# Drift share of the excess carrier energy

A steady field gives a carrier population two things: a common drift velocity and a higher mean energy. This guide derives the fraction of the added energy that sits in the drift,

$$
r\equiv\frac{\tfrac12 m v^2}{w-w_0}=\frac{\tau_p}{2\tau_w}.
$$

**Conventions.** The field is uniform, steady and nonzero. Carriers occupy one isotropic parabolic valley with constant mass $m$, so a carrier of momentum $\mathbf p$, measured from the valley minimum, has velocity $\mathbf p/m$ and energy $\varepsilon=p^2/2m$. The force $\mathbf F$ is charge times field, and $F$ is its magnitude. The drift velocity $\mathbf v$ is the mean of $\mathbf p/m$, and $v$ is its magnitude. The total mean kinetic energy is $w$, drift included, and $w_0$ is its value in equilibrium with the lattice. The momentum and energy relaxation times at the applied field are $\tau_p$ and $\tau_w$. The carrier number is conserved.

The numerical case is a one-valley model of doped silicon with assumed times $\tau_p$ = 0.05 ps and $\tau_w$ = 0.4 ps.

**Predict first.** If the field doubles while both times stay fixed, does the drift share grow? Write down your guess; the first derivation settles it.

## Route 1: moments of the Boltzmann equation

Let $f(\mathbf p)$ be the momentum distribution, normalised to one carrier. In a uniform steady state the Boltzmann equation is

$$
\mathbf F\cdot\nabla_{\mathbf p} f = C[f],
$$

where $C[f]$ is the rate of change of $f$ by collisions.

**Pause.** Which two functions of $\mathbf p$ should multiply this equation, so that drift and energy appear?

They are $\mathbf p$ and $\varepsilon$. Two definitions turn the collision terms into relaxation times:

$$
\int \mathbf p\,C[f]\,d^3p=-\frac{m\mathbf v}{\tau_p},
\qquad
\int \varepsilon\,C[f]\,d^3p=-\frac{w-w_0}{\tau_w}.
$$

They are imposed at the applied field, so both times may change when the field changes.

**Step 1: momentum.** Multiply by $\mathbf p$ and integrate by parts. If $f$ falls off fast enough for the boundary terms to vanish,

$$
\int \mathbf p\,(\mathbf F\cdot\nabla_{\mathbf p}f)\,d^3p=-\mathbf F .
$$

Equating this to the collision moment gives

$$
\mathbf F=\frac{m\mathbf v}{\tau_p},
\qquad
v=\frac{F\tau_p}{m}.
$$

**Step 2: energy.** Predict the left-hand side before reading on: what does the force do to the mean energy per unit time?

Since $\nabla_{\mathbf p}\varepsilon=\mathbf p/m$, integration by parts gives

$$
\int \varepsilon\,(\mathbf F\cdot\nabla_{\mathbf p}f)\,d^3p
=-\int \frac{\mathbf F\cdot\mathbf p}{m}\,f\,d^3p
=-\mathbf F\cdot\mathbf v .
$$

Step 1 makes $\mathbf v$ parallel to $\mathbf F$, so the energy balance reads

$$
Fv=\frac{w-w_0}{\tau_w}.
$$

The power supplied by the field equals the power passed to the lattice.

**Step 3: eliminate the force.** Insert $F=mv/\tau_p$:

$$
w-w_0=Fv\tau_w=mv^2\,\frac{\tau_w}{\tau_p}.
$$

Dividing $\tfrac12mv^2$ by this gives

$$
r=\frac{\tau_p}{2\tau_w}.
$$

**Check your prediction.** At fixed times, doubling the field doubles $v$. Both the drift energy and the excess energy then grow fourfold, and their ratio stays the same. If the times vary with field, the ratio follows their values at that field.

## Route 2: the collision history of one carrier

This route uses no Boltzmann equation and no energy balance. It reconstructs the present momentum and energy of a carrier from its past flights, as a Monte Carlo trajectory would.

Let two kinds of collision occur at random, with rates that are the same for every carrier whatever its momentum:

- An **elastic** collision keeps the energy and gives the momentum a new, isotropically random direction. Its rate is $1/\tau_p-1/\tau_w$.
- A **thermalising** collision draws a new momentum from the isotropic equilibrium distribution, whose mean energy is $w_0$. Its rate is $1/\tau_w$.

Nonnegative rates require $\tau_w\ge\tau_p$.

**Pause.** Do these rates give the intended relaxation times?

Every collision leaves zero mean momentum, and the total rate is $1/\tau_p$, so mean momentum is lost at the rate $m\mathbf v/\tau_p$. Thermalising collisions alone change the energy. They replace the mean $w$ by $w_0$ at rate $1/\tau_w$, so energy is lost at the rate $(w-w_0)/\tau_w$. Both times are therefore correctly named.

**Step 1: drift from the latest flight.** Look back from the present. The time $t$ since the latest collision has the probability density

$$
P(t)=\frac{e^{-t/\tau_p}}{\tau_p},\qquad t\ge0.
$$

The present momentum is $\mathbf p_+ +\mathbf F t$, where $\mathbf p_+$ is the momentum just after that collision. The mean of $\mathbf p_+$ is zero and the mean of $t$ is $\tau_p$. Hence

$$
m v=F\tau_p,
\qquad
\tfrac12mv^2=\frac{F^2\tau_p^2}{2m}.
$$

**Step 2: energy gained in one flight.** A flight of duration $t$ changes the energy by

$$
\Delta\varepsilon=\frac{|\mathbf p_+ +\mathbf Ft|^2-p_+^2}{2m}
=\frac{\mathbf p_+\cdot\mathbf F\,t}{m}+\frac{F^2t^2}{2m}.
$$

The direction of $\mathbf p_+$ is isotropic and independent of $t$, so the first term averages to zero.

**Predict.** Is the mean of $t^2$ equal to $\tau_p^2$?

It is twice that:

$$
\langle t^2\rangle=\int_0^\infty t^2\,\frac{e^{-t/\tau_p}}{\tau_p}\,dt=2\tau_p^2,
\qquad
\langle\Delta\varepsilon\rangle=\frac{F^2\tau_p^2}{m}.
$$

Replacing $\langle t^2\rangle$ by $\tau_p^2$ would halve the energy gain and double the final ratio.

**Step 3: count the flights that still matter.** A thermalising collision erases the energy gained before it. The present excess is therefore the sum of the gains since the latest thermalising collision.

Going backwards, each collision is thermalising with probability

$$
\beta=\frac{1/\tau_w}{1/\tau_p}=\frac{\tau_p}{\tau_w},
$$

independently of the flight durations. The probability of meeting $n$ elastic collisions before the thermalising one is $\beta(1-\beta)^n$. These $n$ collisions separate $n+1$ flights, counting the one in progress.

**Pause.** How many flights contribute on average?

$$
\sum_{n=0}^{\infty}(n+1)\,\beta(1-\beta)^n=\frac1\beta=\frac{\tau_w}{\tau_p}.
$$

For the assumed times this is 8 flights.

**Step 4: combine.** The flights have independent durations with the same distribution, and elastic collisions add no energy. Thus

$$
w-w_0=\frac{\tau_w}{\tau_p}\,\frac{F^2\tau_p^2}{m}
=\frac{F^2\tau_p\tau_w}{m}.
$$

Dividing the drift energy of Step 1 by this result gives

$$
r=\frac{F^2\tau_p^2/2m}{F^2\tau_p\tau_w/m}=\frac{\tau_p}{2\tau_w}.
$$

The factor 2 now comes from the drift energy's one half and from the second moment of the flight time, whose 2 cancels the one half in the energy gained per flight.

## What each route assumes

Both routes use the conventions stated at the start: a uniform steady field, one constant isotropic mass, conserved carrier number, and an energy $w$ that includes the drift.

| Point | Route 1 | Route 2 |
|---|---|---|
| Collisions | Any number-conserving operator whose two moments define finite positive times | The two stated kinds of collision |
| Dependence on carrier momentum | Allowed in the scattering rates | Excluded from the scattering rates |
| Dependence on field | Allowed in both times | Allowed in both times |
| Distribution | Decays fast enough for vanishing boundary terms; no shape is prescribed | Follows from the collision rules |
| Range of times | As defined by the collision moments | $\tau_w\ge\tau_p$ |

Route 1 thus proves the relation for the wider class of collisions. Route 2 proves it for a specified random process and shows how the energy accumulates.

## Numbers for the silicon model

**Predict.** With the assumed times, what fraction of the excess energy is drift energy?

The formula gives $r$ = 0.0625, or 6.25 percent. Neither the mass nor the field is needed for this ratio once the times are fixed.

The separate energies do need them. Take an assumed mass of 0.26 free-electron masses and a field of 10 kV/cm. The model then gives:

| Quantity | Value |
|---|---|
| Drift velocity $v$ | 33.8 km/s |
| Drift energy $\tfrac12mv^2$ | 0.846 meV |
| Excess energy $w-w_0$ | 13.5 meV |

**Pause.** Should the whole excess be converted into a carrier temperature?

Define the carrier temperature $T_c$ by the random motion about the drift,

$$
\tfrac32k_BT_c=w-\tfrac12mv^2,
$$

and let the carriers be nondegenerate, so that $w_0=\tfrac32k_BT_L$ at lattice temperature $T_L$. Subtraction gives

$$
\tfrac32k_B(T_c-T_L)=(w-w_0)(1-r).
$$

The temperature rise is 98.1 K. Assigning the whole excess to temperature would give 105 K, which is too large by the factor $1/(1-r)$ = 1.07.

## Test yourself: a distribution you can integrate

Carry the collision rules of Route 2 to one dimension. An elastic collision now picks either sign of $p$ with equal probability, and a thermalising collision returns the carrier to $p=0$, so $w_0=0$. With $F>0$, predict whether the drift share changes.

For $p\ne0$ the kinetic equation is

$$
F\frac{df}{dp}=-\frac{f(p)}{\tau_p}
+\left(\frac1{\tau_p}-\frac1{\tau_w}\right)\frac{f(p)+f(-p)}2 .
$$

The return of carriers to $p=0$ requires the jump $F[f(0^+)-f(0^-)]=1/\tau_w$. The normalised solution is

$$
f(p)=\frac{1+s\,\mathrm{sgn}(p)}{2L}\,e^{-|p|/L},
\qquad
L=F\sqrt{\tau_p\tau_w},
\qquad
s=\sqrt{\frac{\tau_p}{\tau_w}} .
$$

Substitution confirms both the equation and the jump. Its moments are

$$
\langle p\rangle=sL=F\tau_p,
\qquad
\langle p^2\rangle=2L^2=2F^2\tau_p\tau_w .
$$

The drift share is therefore

$$
\frac{\langle p\rangle^2/2m}{\langle p^2\rangle/2m}
=\frac{F^2\tau_p^2}{2F^2\tau_p\tau_w}
=\frac{\tau_p}{2\tau_w}.
$$

It does not change: the explicit distribution has the same drift share as the three-dimensional model.

At every $|p|$, carriers moving along the force outnumber those moving against it by the same factor, 2.09, so the two lines run parallel on the logarithmic scale. They are the two branches of $f(p)$, plotted against $|p|$ in units of $F\tau_p$ for $\tau_p$ = 0.05 ps and $\tau_w$ = 0.4 ps. Opposite momenta partly cancel in the drift, but both branches add to the energy.

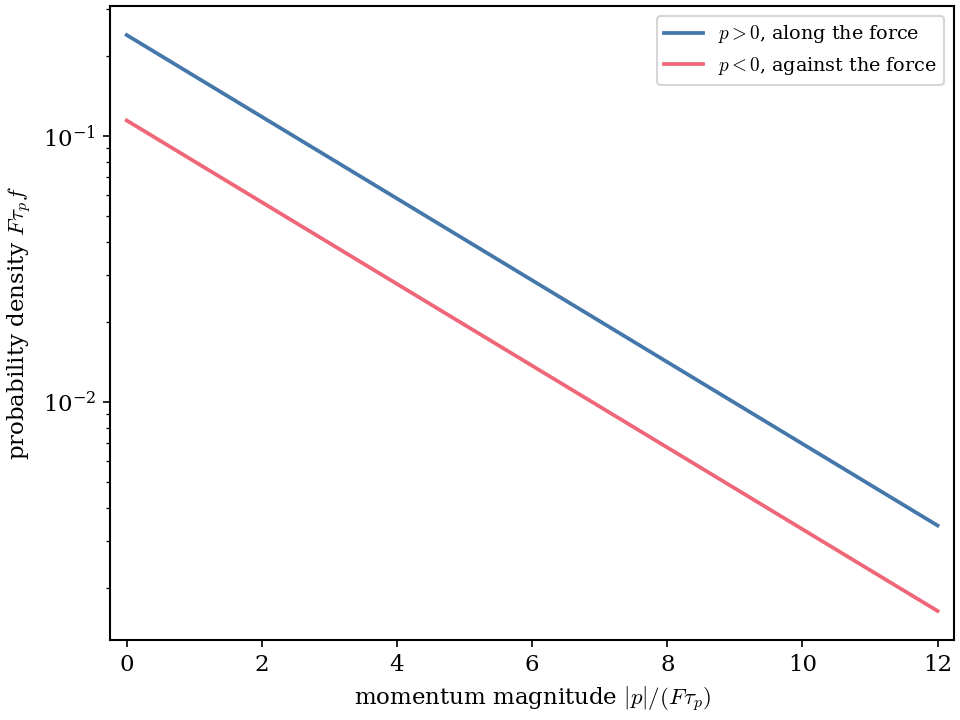

